# Margin comments on the isotope envelope of a hafnium oxo cluster ion

An ion holds $n$ metal atoms of isotopic mean mass $\mu$ and variance $s^2$, and carries the positive charge number $z$. On the $m/z$ axis the metal contribution to its envelope has centre $n\mu/z$ and standard deviation $s\sqrt n/z$. Adjacent peaks lie about $1/z$ apart. Here $m/z$ means ion mass divided by charge number, in amu. The comments below fill in the steps between these statements and a spectrum from which $n$ and $z$ are to be read.

**The data.** All readings are made for this exercise. They belong to a model in which the metal has five isotopes of successive nucleon number. Counts are whole numbers, integrated over each peak. Positions are rounded to 0.01 amu.

The reference is the cation of a single metal atom, with charge number 1. Its peaks run from 175.94 to 179.95 amu:

| $k$ | 0 | 1 | 2 | 3 | 4 |
|---|---|---|---|---|---|
| counts | 487 | 1921 | 2688 | 1415 | 3489 |

The cluster ion of unknown $n$ and $z$ shows 17 equally spaced peaks, from 960.81 to 976.83 amu:

| $k$ | counts | $k$ | counts | $k$ | counts |
|---|---|---|---|---|---|
| 0 | 8 | 6 | 1049 | 12 | 634 |
| 1 | 26 | 7 | 1290 | 13 | 252 |
| 2 | 94 | 8 | 1502 | 14 | 170 |
| 3 | 205 | 9 | 1449 | 15 | 6 |
| 4 | 431 | 10 | 1258 | 16 | 4 |
| 5 | 697 | 11 | 925 | | |

The task is to find $z$, $n$ and the composition of the ligand shell, each with its uncertainty.

## Comment 1, at "standard deviation $s\sqrt n/z$"

The premise is that each metal site draws its isotope independently, with the same abundances, and that ionisation and detection do not depend on the isotope. Write the ion mass as

$$M=\sum_{j=1}^{n} m_j+L-z\,m_e ,$$

where $m_j$ is the mass of atom $j$, $L$ the mass of the ligand shell and $m_e$ the electron mass. Means add. The variance of a sum is the sum of the variances plus twice the covariances, and independence sets the covariances to zero. Hence

$$\langle M\rangle=n\mu+M_L-z\,m_e,\qquad \operatorname{Var}M=n s^2+s_L^2 ,$$

with $M_L$ and $s_L^2$ the mean and variance of $L$. Division by $z$ turns the mass axis into the $m/z$ axis. It divides the mean by $z$ and the variance by $z^2$. The metal terms are then $n\mu/z$ and $ns^2/z^2$. The missing electrons shift the centre and leave the width unchanged.

## Comment 2, at "spaced by about $1/z$"

Let the isotopic masses of the metal be $m_0+k\delta$ with $k=0,\dots,4$, and let the isotopes of the shell also shift its mass by multiples of $\delta$. Replacing one atom by its next heavier isotope raises the total mass by $\delta$. In this way every integer from 0 to $4n$ occurs as a sum of the $k$ values, so neighbouring peaks are separated by

$$d=\frac{\delta}{z}.$$

Had all differences in nucleon number between isotopes of the same element, in metal and shell, shared a divisor $g>1$, the total mass could change only by multiples of $g\delta$, and the spacing would have been at least $g\delta/z$. The rule therefore needs isotopes whose differences have no common divisor above 1.

The end peaks give $\delta=$ 1.0025 amu for the reference and $d=$ 1.0012 amu for the cluster. Their ratio is

$$\hat z=\frac{\delta}{d}=1.0012.$$

A position rounded to a step $r$ has an error spread evenly over a width $r$, with standard deviation $\sigma_r=r/(2\sqrt3)$. Two independent end readings enter each spacing, divided by 4 intervals for the reference and by $K=$ 16 intervals for the cluster:

$$\sigma_\delta=\frac{\sqrt2\,\sigma_r}{4},\qquad \sigma_d=\frac{\sqrt2\,\sigma_r}{K},\qquad
\left(\frac{\sigma_z}{\hat z}\right)^2=\left(\frac{\sigma_\delta}{\delta}\right)^2+\left(\frac{\sigma_d}{d}\right)^2 .$$

This gives $\sigma_z=$ 0.0011. The integer within two standard deviations is $z=1$: the ion is singly charged.

## Comment 3, at "the envelope has a width"

The width meant here is the spread of the peak areas over the peak numbers. Each area is assigned to its own $k$, so the instrumental width of a single peak does not enter. With counts $N_k$ and $N=\sum_k N_k$, form

$$\bar k=\frac1N\sum_k kN_k,\qquad V=\frac1N\sum_k (k-\bar k)^2N_k .$$

The cluster gives $V=$ 6.620. The same sums over the reference give $v=$ 1.622. In mass units the atomic standard deviation is $s=\delta\sqrt v=$ 1.28 amu, and the envelope has standard deviation $W=d\sqrt V=$ 2.58 amu.

The number of visible peaks is no substitute for $V$. An ion built from four atoms of the lightest isotope would have an expected count of at most $N(N'_0/N')^4=$ 0.056, where primes mark the reference. This is below one count, so such an end peak can be missing from the record. Since $V$ does not change when all $k$ are shifted, the peak labelled 0 need not be the lightest possible one.

## Comment 4, at "$n$ metal atoms"

Comment 1 gives $z^2W^2=ns^2+s_L^2$. Because $zd=\delta$, division by $\delta^2$ leaves peak numbers alone:

$$\hat n=\frac{V-v_L}{v},\qquad v_L=\frac{s_L^2}{\delta^2}.$$

For the ligand shell the model uses an assumed variance $v_L=$ 0.12 with an assumed standard uncertainty of 0.05. Then

$$\hat n=4.01.$$

Omitting $v_L$ would raise the estimate by $v_L/v=$ 0.074. The charge must be settled before widths in $m/z$ are compared: without the factor $z^2$, the ratio of metal variances gives $n/z^2$ and not $n$.

The counts per peak of the cluster ion are plotted against $k$, with Gaussian envelopes of variance $nv+v_L$ for $n=3$, 4 and 5; all three have the measured $N$ and $\bar k$, and $v_L=$ 0.12. The envelope becomes lower and broader as $n$ grows, and the two highest counts lie closest to the curve for $n=4$. Single peaks depart from the Gaussian shape, so $\hat n$ is taken from the variance of the whole envelope and not from the height of one peak.

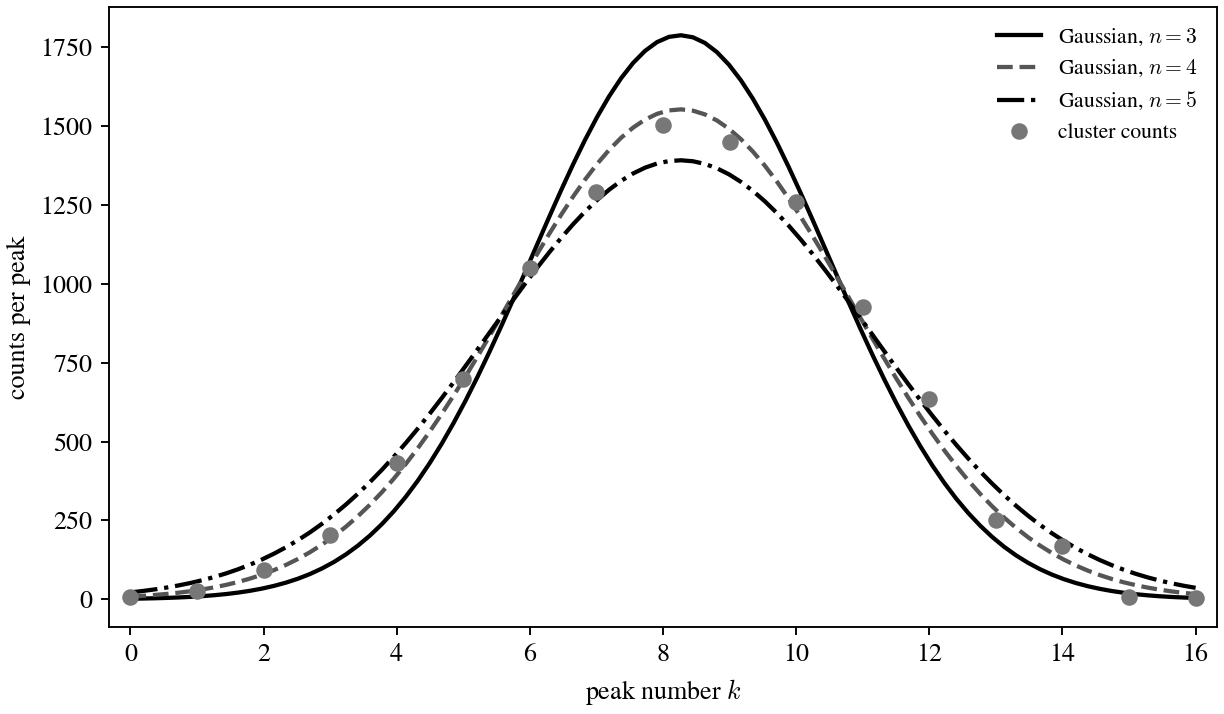

## Comment 5, at "$n$ is an integer"

Whether $\hat n$ may be rounded depends on its error. Let the counts be independent Poisson variables, so that $N_k$ estimates its own variance, and keep first-order terms. Since $V=\sum_k k^2N_k/N-\bar k^2$, differentiation gives

$$\frac{\partial V}{\partial N_k}=\frac{(k-\bar k)^2-V}{N}.$$

Square this, multiply by $N_k$ and sum. With the fourth central moment $Q=\sum_k(k-\bar k)^4N_k/N$ the result is

$$\sigma_V^2=\frac{Q-V^2}{N}.$$

The reference obeys the same formula with its own moments and gives $\sigma_v$. The derivatives of $\hat n$ with respect to $V$, $v_L$ and $v$ are $1/v$, $-1/v$ and $-\hat n/v$. For independent errors,

$$\sigma_n^2=\frac{\sigma_V^2+\sigma_{L}^2+\hat n^2\sigma_v^2}{v^2},$$

where $\sigma_L$ is the uncertainty of $v_L$.

| source | contribution to $\sigma_n$ |
|---|---|
| cluster counts | 0.053 |
| shell variance | 0.031 |
| reference counts | 0.036 |
| combined | 0.071 |

The estimate lies within one standard deviation of 4. The nearer of the two adjacent integers is 14 standard deviations away. Hence $n=4$.

The same formula shows how many counts a larger cluster needs. For a Gaussian envelope $Q/V^2=3$. With $v_L=0$ and an errorless reference, $V=nv$ and

$$\sigma_n=n\sqrt{\frac2N}.$$

For a fixed $\sigma_n$ the required number of counts therefore grows as $n^2$. Four atoms and $\sigma_n=1/5$ require $N=$ 800 counts under these premises.

## Comment 6, at "centre $n\mu/z$"

The measured centre belongs to the whole ion. For equally spaced peaks it is $C=x_0+d\bar k$, with $x_0$ the position of peak 0. The reference centre $C'$ is formed in the same way. One electron is missing from the reference ion, so $\mu=C'+m_e$. Solving the mean of Comment 1 for the shell gives

$$M_L=z(C+m_e)-n(C'+m_e).$$

With $C=$ 969.08 amu and $C'=$ 178.50 amu, the metal contribution is centred at $n\mu/z=$ 713.99 amu. The remainder is $M_L=$ 255.09 amu.

The integer $n$ has to be inserted here. The unrounded $\hat n$ would carry an error $\mu\sigma_n=$ 13 amu into the shell mass. With $n$ fixed, the errors of the two centres remain. The counts give $\bar k$ the variance $V/N$. The end readings enter $C$ with weights $1-w$ and $w$, where $w=\bar k/K$. Thus

$$\sigma_C^2=\frac{d^2V}{N}+\sigma_r^2\left[(1-w)^2+w^2\right].$$

For $C'$ replace $d$, $V$, $N$ and $w$ by $\delta$, $v$, $N'$ and $w'=\bar k'/4$. Then

$$\sigma_M^2=z^2\sigma_C^2+n^2\sigma_{C'}^2 ,$$

which gives $\sigma_M=$ 0.058 amu. The reference error enters with the factor $n$, not $\sqrt n$, because one and the same error in $\mu$ is used for all four atoms.

## Comment 7, at "oxo cluster"

Take as further premises that the shell consists of oxygen and hydrogen, and that the formal charges are $+4$ for Hf, $-2$ for O and $+1$ for H. For $a$ oxygen and $b$ hydrogen atoms, charge and mass balance read

$$z=4n-2a+b,\qquad M_L=a\,m_{\mathrm O}+b\,m_{\mathrm H}.$$

Eliminating $b=z-4n+2a$ yields

$$a=\frac{M_L+(4n-z)\,m_{\mathrm H}}{m_{\mathrm O}+2m_{\mathrm H}} .$$

With the mean atomic masses $m_{\mathrm O}=$ 15.999 amu and $m_{\mathrm H}=$ 1.008 amu this is $\hat a=$ 14.999, with standard uncertainty $\sigma_M/(m_{\mathrm O}+2m_{\mathrm H})=$ 0.003. Hence $a=$ 15 and $b=$ 15. At fixed charge, one more oxygen brings two more hydrogens, so neighbouring solutions differ by the mass of a water molecule.

The inferred ion is

$$[\mathrm{Hf_4O_{15}H_{15}}]^+ .$$

Its formula does not fix how the protons are distributed. Let the shell hold $o$ oxo, $h$ hydroxo and $w_a$ aqua ligands. Then $o+h+w_a=a$ and $h+2w_a=b$. Since $a=b$, subtraction gives $o=w_a$. Exchanging one oxo and one aqua ligand for two hydroxo ligands preserves mass and charge. The envelope thus determines the nuclearity, the charge and, under the stated valences, the elemental composition; the number of oxo ligands remains free.